QUESTION

Constrained DFT for a polaron on one Ti in rutile TiO₂: why is W(V) concave, and which second derivative goes into the Newton step?

I want to put an excess electron on one Ti of a rutile TiO₂ supercell. The nuclei are held fixed, w(r) is a weight function that picks out the chosen Ti, and Nc is the electron number I demand there. My notes tell me to form

  W(V) = min over n of { E[n] + V (∫ w n − Nc) }

and to look for its maximum with V_new = V − W′/W″. Three things bother me. Minimising over n and then maximising over V looks contradictory. For W″ I have found both ⟨w|χ|w⟩ and 2 Σ_ia |⟨i|w|a⟩|²/(ε_i − ε_a), and they give me different numbers. And I would like to know what the converged V says about the energy. Could someone derive all this, ideally in two ways, so that I can check one against the other?

ANSWER

The minimum picks the best density for a given V; the maximum picks the V whose best density obeys your constraint. The results are

  W′ = ∫ w n − Nc
  W″ = ⟨w|χ|w⟩ ≤ 0
  dE/dNc = −V at the constrained solution.

Your two second derivatives belong to two different functions. ⟨w|χ|w⟩ is the curvature when the density is reconverged for each V. The sum over i and a is the curvature when the Hartree-exchange-correlation (Hxc) potential is frozen while V varies.

CONVENTIONS

• E[n] is the Kohn-Sham total energy without the constraint term. The nuclei and the number of electrons of each spin are fixed. n stands for both spin densities, and integrals include the sum over spin.
• w is real, dimensionless and independent of V and n. V is an energy, and a negative V attracts electrons to the chosen Ti.
• n_V is the density that belongs to V, and N(V) = ∫ w n_V.
• i runs over occupied and a over empty spin orbitals, with one electron in each occupied one. w does not flip spins, so pairs of equal spin contribute.
• χ is the static response of the self-consistent density to an external potential. χ₀ is the same response with the Hxc potential frozen.

The frozen-potential function is

  W₀(V) = min over determinants of { Σ_i ⟨i|h₀|i⟩ + V (Σ_i ⟨i|w|i⟩ − Nc) },

where h₀ holds the kinetic energy, the potential of the nuclei and the frozen Hxc potential.

DERIVATION 1: COMPARING MINIMA

This route uses trial densities and inequalities.

Step 1, concavity. Take the minimiser n_V and use it as a trial density at another multiplier V₂. A trial density cannot give less than the minimum, so

  W(V₂) ≤ E[n_V] + V₂ (N(V) − Nc)
     = W(V) + (V₂ − V)(N(V) − Nc).   (1)

The right-hand side is a straight line in V₂ that touches W at V. Through each point of the graph there is thus a line that the graph nowhere exceeds, which means that W is concave. No convexity of E[n] was used.

Step 2, slope. Exchange V and V₂ in (1) and combine the two inequalities. For V₂ > V,

  N(V₂) − Nc ≤ [W(V₂) − W(V)]/(V₂ − V) ≤ N(V) − Nc.   (2)

For V₂ < V both signs turn round. If N is continuous at V, both bounds tend to the same value as V₂ → V, and

  W′(V) = N(V) − Nc = ∫ w n_V − Nc.

Step 3, curvature. By (2), N never rises with V. Where N is differentiable, W″ = dN/dV ≤ 0. Raising V by dV adds the external potential w dV, and by the definition of χ the density changes by χw dV. Hence

  W″ = dN/dV = ⟨w|χ|w⟩ ≤ 0.

Step 4, the maximum is the constrained state. Let V* satisfy N(V*) = Nc. Setting V = V* in (1) gives W(V₂) ≤ W(V*) for every V₂, so V* maximises W. Now take any density n with ∫ w n = Nc. Its constraint term vanishes, and

  E[n] = E[n] + V* (∫ w n − Nc) ≥ W(V*) = E[n_V*].

So n_V* has the lowest energy among all densities that obey the constraint.

Step 5, Newton update. Linearise the condition W′ = 0 around the current V: W′(V) + (V_new − V) W″(V) = 0. With W″ < 0 this gives

  V_new = V − W′/W″ = V − (∫ w n_V − Nc)/⟨w|χ|w⟩.

If the Ti holds too few electrons, W′ < 0 and W′/W″ > 0, so V is lowered and the site becomes more attractive.

Step 6, the energy slope. Write G(V) = min over n of { E[n] + V ∫ w n }, which does not contain Nc. By step 4 the constrained energy for a target M is

  Ec(M) = max over V of { G(V) − V M },

reached at V = V_M. Use V_M as a trial multiplier for another target M₂:

  Ec(M₂) ≥ G(V_M) − V_M M₂ = Ec(M) − V_M (M₂ − M).

The same with M and M₂ exchanged gives an upper bound. For M₂ > M,

  −V_M ≤ [Ec(M₂) − Ec(M)]/(M₂ − M) ≤ −V_M₂.

For M₂ < M the signs turn round again. If V_M is continuous in M, the limit is dE/dNc = −V.

Step 7, the sum over orbitals. W₀ is also a minimum of expressions linear in V, so steps 1 and 2 hold for it. For its curvature, start from the minimising orbitals at V, with energies ε, and change V by δV. Try the rotated orbitals

  φ_i → φ_i + Σ_a c_ai φ_a + (second-order terms that keep them orthonormal).

The rotation moves a weight |c_ai|² from level i to level a. To second order in c and δV together, the quantity to be minimised becomes

  W₀(V) + δV (N − Nc) + Σ_ia { (ε_a − ε_i)|c_ai|² + 2 δV Re[c_ai ⟨i|w|a⟩] }.

With ε_a > ε_i, the minimum lies at c_ai = −δV ⟨a|w|i⟩/(ε_a − ε_i), and the braces contribute −δV² |⟨i|w|a⟩|²/(ε_a − ε_i) for each pair. This total equals ½ W₀″ δV², so

  W₀″ = 2 Σ_ia |⟨i|w|a⟩|²/(ε_i − ε_a) = ⟨w|χ₀|w⟩ ≤ 0.

DERIVATION 2: DIFFERENTIATING THE KOHN-SHAM EQUATIONS

This route follows one self-consistent solution as V changes. W(V) now means the value of E[n] + V(∫ w n − Nc) on that solution. A prime is a derivative with respect to V.

Step 1, slope. The solution is stationary: E[n] + V ∫ w n does not change to first order under any variation that conserves the electron numbers. The change n′ dV along the path is such a variation, so

  E′ + V N′ = 0.   (3)

Differentiating W = E + V(N − Nc) gives W′ = E′ + V N′ + N − Nc, and by (3) W′ = N − Nc.

Step 2, response of the orbitals. When V changes, the Kohn-Sham potential changes for two reasons: the constraint potential grows, and the Hxc potential follows the density. Per unit of V the total change is

  u = w + f n′,   (4)

where f is the Hxc kernel, the derivative of the Hxc potential with respect to the density, and f n′ includes the integral over position. First-order perturbation theory mixes φ_a into φ_i with the coefficient

  c_ai = ⟨a|u|i⟩/(ε_i − ε_a).

Mixing among occupied orbitals leaves n unchanged. Therefore

  n′(r) = 2 Re Σ_ia c_ai φ_i*(r) φ_a(r),

which is n′ = χ₀u. Multiplying by w and integrating gives

  W″ = N′ = 2 Re Σ_ia ⟨i|w|a⟩⟨a|u|i⟩/(ε_i − ε_a).   (5)

Step 3, the two curvatures. With the Hxc potential frozen, the term f n′ is absent, u = w, and (5) becomes

  W₀″ = 2 Σ_ia |⟨i|w|a⟩|²/(ε_i − ε_a).

With self-consistency, n′ = χ₀(w + f n′). Solving for n′ gives

  n′ = (1 − χ₀f)⁻¹ χ₀ w = χw,  so  W″ = ⟨w|χ|w⟩.

Step 4, sign. Insert w = u − f n′ from (4) into (5):

  W″ = −2 { Σ_ia (ε_a − ε_i)|c_ai|² + ½ ∬ n′ f n′ }.   (6)

The braces hold the second-order change of E[n] + V ∫ w n when the occupied orbitals are rotated by c_ai. The first term is the cost of moving weight from occupied to empty levels; the second is the second-order Hxc energy of the density change n′. At a stable solution no rotation lowers the energy to second order, so the braces are not negative and W″ ≤ 0. Concavity in V is thus tied to the stability of the SCF solution.

Step 5, maximum and Newton update. Where W″ < 0 along the path, W′ = N − Nc falls strictly. It has at most one zero there, and that zero is the maximum of W on the path. At the zero the constraint holds. Expanding W′ around V to first order and setting it to zero again gives V_new = V − W′/W″.

Step 6, the energy slope. Equation (3) says dE = −V dN along the path. Each point of the path is the constrained solution for the target Nc = N(V). With N′ ≠ 0, V can be expressed through Nc, and dE/dNc = −V.

WHAT EACH ROUTE ASSUMES

Both routes take fixed nuclei, a fixed weight function and fixed electron numbers.

Derivation 1 assumes that
• n_V is the global minimiser, and the minimum exists;
• N(V) is continuous for the slope and differentiable for the curvature;
• a V* with N(V*) = Nc exists, and V_M is continuous in M for the energy slope;
• for the orbital sum alone, the minimising determinant has ε_a > ε_i for each contributing pair.

Concavity itself needs just the first item. The third can fail: suppose two minimisers tie at some V, with site populations N₁ < N₂ and no minimiser in between. By (2), larger V gives at most N₁ and smaller V at least N₂, so no V delivers a target between them.

Derivation 2 assumes that
• the solution changes smoothly with V, and no occupied level meets an empty one of the same spin;
• the Hxc potential is differentiable with respect to the density, so that f exists, and 1 − χ₀f can be inverted;
• the solution is stable against orbital rotations, for the sign of W″;
• W″ ≠ 0, for the Newton step and the energy slope.

It does not need a global minimum. If your localised polaron is a local minimum, derivation 2 covers it and derivation 1 does not. The price is that the maximum in V is then established on that path alone.

WHICH W″ TO USE

Match it to W′. If V is adjusted inside each SCF step with the Hxc potential frozen, N comes from W₀ and the orbital sum is its Newton curvature. If the density is reconverged after each change of V, the Newton curvature is ⟨w|χ|w⟩. At joint convergence both schemes satisfy the same Kohn-Sham equations and the same constraint.

A TWO-SITE CHECK WITH NUMBERS

Take a model of the polaron: one excess electron shared by Ti site A, the chosen one, and Ti site B. Its parameters are assumed: hopping t = 0.25 eV, a lowering D = 0.3 eV of site A by the frozen lattice distortion, and a mean-field self-repulsion U = 1 eV on each site. With q the population of A and s = √(q(1 − q)),

  E(q) = −2ts − Dq + (U/2)[q² + (1 − q)²].

Here w is 1 on A and 0 on B, and Nc counts the excess electron alone. Minimising E(q) + V(q − Nc) over q gives

  V = D − (2q − 1)(t/s + U),
  W″ = −1/E″(q) = −1/[t/(2s³) + 2U].

With t and U positive, E″ > 0, so the minimum is unique. Frozen site potentials remove the 2U, which leaves W₀″ = −2s³/t. The two are related by

  W″ = W₀″/(1 − 2U W₀″).

Because W₀″ < 0 and U > 0, |W″| is smaller than |W₀″|.

Without a constraint the model gives q = 0.599. For the target Nc = 0.9:

  V = −1.17 eV
  W″ = −0.151 per eV
  W₀″ = −0.216 per eV

Starting from V = 0 and reconverging q after each step, the iterates are as follows.

With W″:
  step 1: V = −0.921 eV, q = 0.856
  step 2: V = −1.13 eV, q = 0.895
  step 3: V = −1.17 eV, q = 0.900

With W₀″ put in its place:
  step 1: V = −0.319 eV, q = 0.700
  step 2: V = −0.579 eV, q = 0.775
  step 3: V = −0.794 eV, q = 0.829

From a given V, the second scheme takes the Newton step multiplied by W″/W₀″ = 1/(1 − 2U W₀″), a factor below 1. After three steps it is farther from the solution.

The parabola with W₀″ bends down more sharply than W(V) and peaks at V = −0.319 eV, far short of the maximum of W at −1.17 eV, while the one with W″ follows W more closely and peaks at −0.921 eV. Plotted is W(V) of the two-site model for t = 0.25 eV, D = 0.3 eV, U = 1 eV and Nc = 0.9, together with the two parabolas that share its value and slope at V = 0. The peak of each parabola is the V that the first step of its scheme delivers.

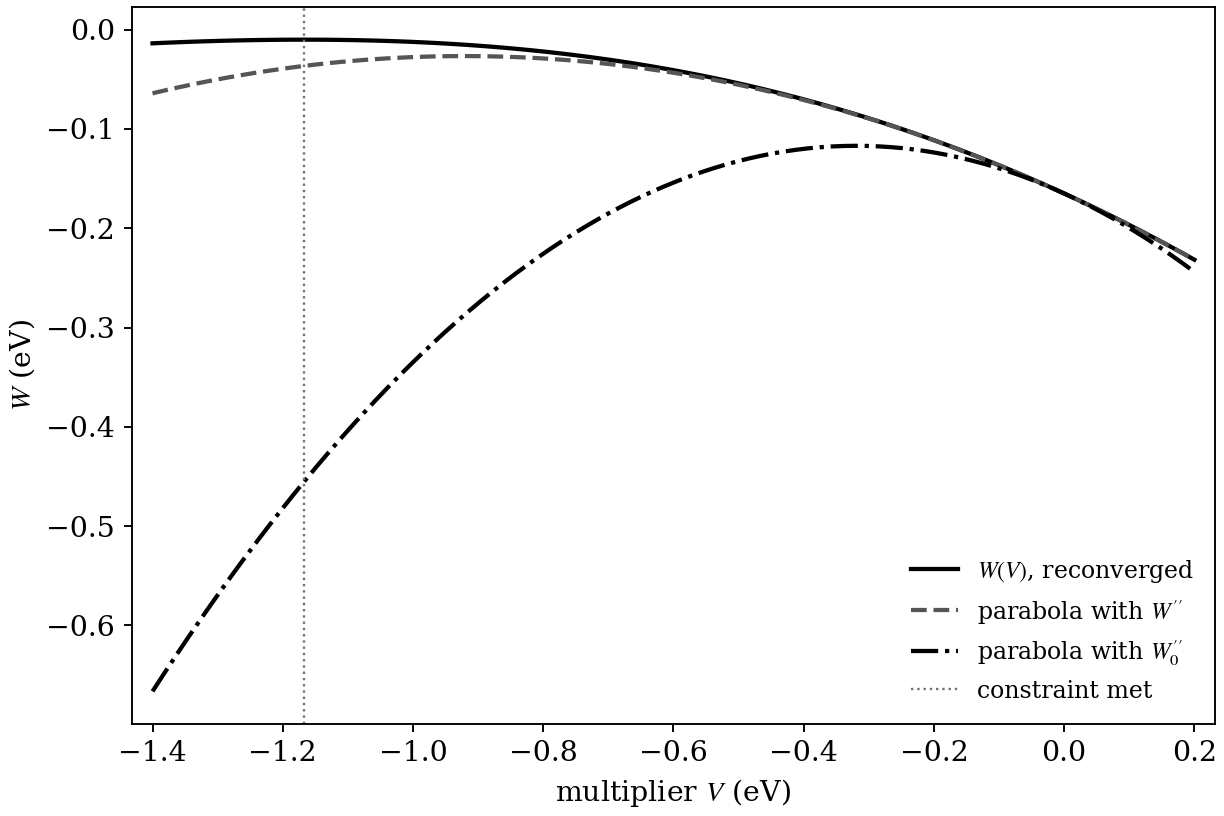

The converged V is also an energy slope: at the target, the model's constrained energy rises by 1.17 eV per electron moved onto A. Integrating −V from the unconstrained population to Nc gives the energy needed to localise the electron, 0.155 eV, equal to the difference of E(q) between the two populations.